An electron in one channel state of a transistor can tunnel into an oxide trap level at exactly the same energy. The trap level loses energy to the lattice at rate $\kappa$, and only that loss makes the capture final. The model has a single channel state, a fixed coupling $v$ and rough values for a trap in SiO₂.

Start at the black dots and make the energy loss ten times faster. Which account fits both panels?

**A.** Capture becomes ten times faster, because energy loss completes it.

**B.** The capture time stays the same, because tunnelling is the bottleneck and $v$ is fixed.

**C.** Capture becomes ten times slower, because the trap population falls more than the loss rate rises.

**D.** Capture becomes a hundred times slower, because it follows the trap population.

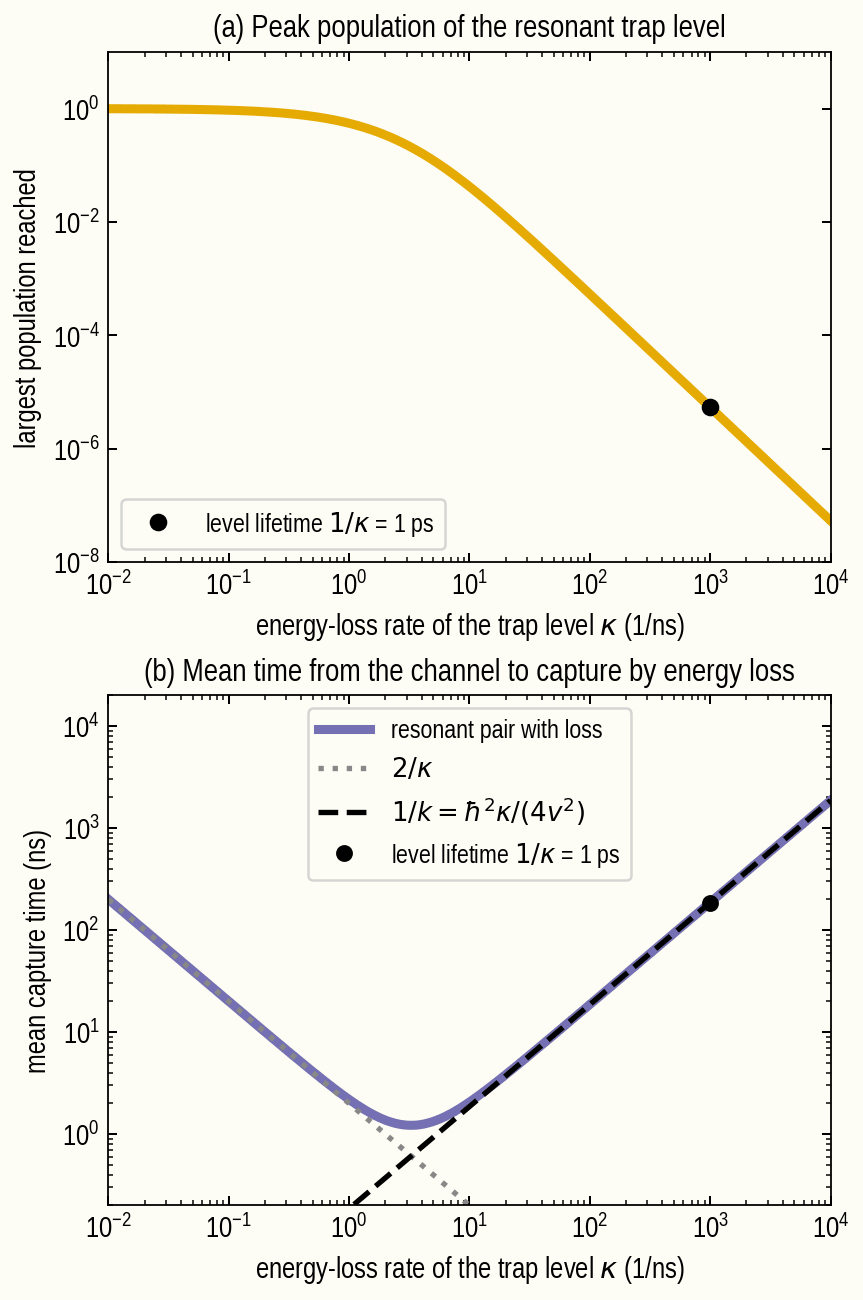

**Answer: C.** The capture rate is $\kappa$ times the trap population. On the straight part of panel (a), one decade to the right costs two decades in population, so the product changes by $10 \times 1/100 = 1/10$. The cause is interrupted build-up: amplitude from the channel accumulates coherently for only about $1/\kappa$, so it scales as $v/(\hbar\kappa)$, and the population as its square.

You can test this at the dot. Read its population in (a), multiply by $10^3$ per ns and invert: the result should match the height of the dot in (b).

**Why the others fail**

- **A** describes the left arm of (b). There the electron swings between channel and trap many times before losing energy. It spends half its time in the trap, hence $2/\kappa$. The dot lies on the other side of the valley.
- **B** needs a flat curve at the dot. Tunnelling is indeed the bottleneck, but fixed $v$ doesn't fix its rate: loss also cuts short the build-up.
- **D** counts the smaller population but forgets that what remains drains ten times faster.

The rising arm survives detuning well below the level width $\hbar\kappa$. At detunings far above it, faster loss speeds capture by broadening the level.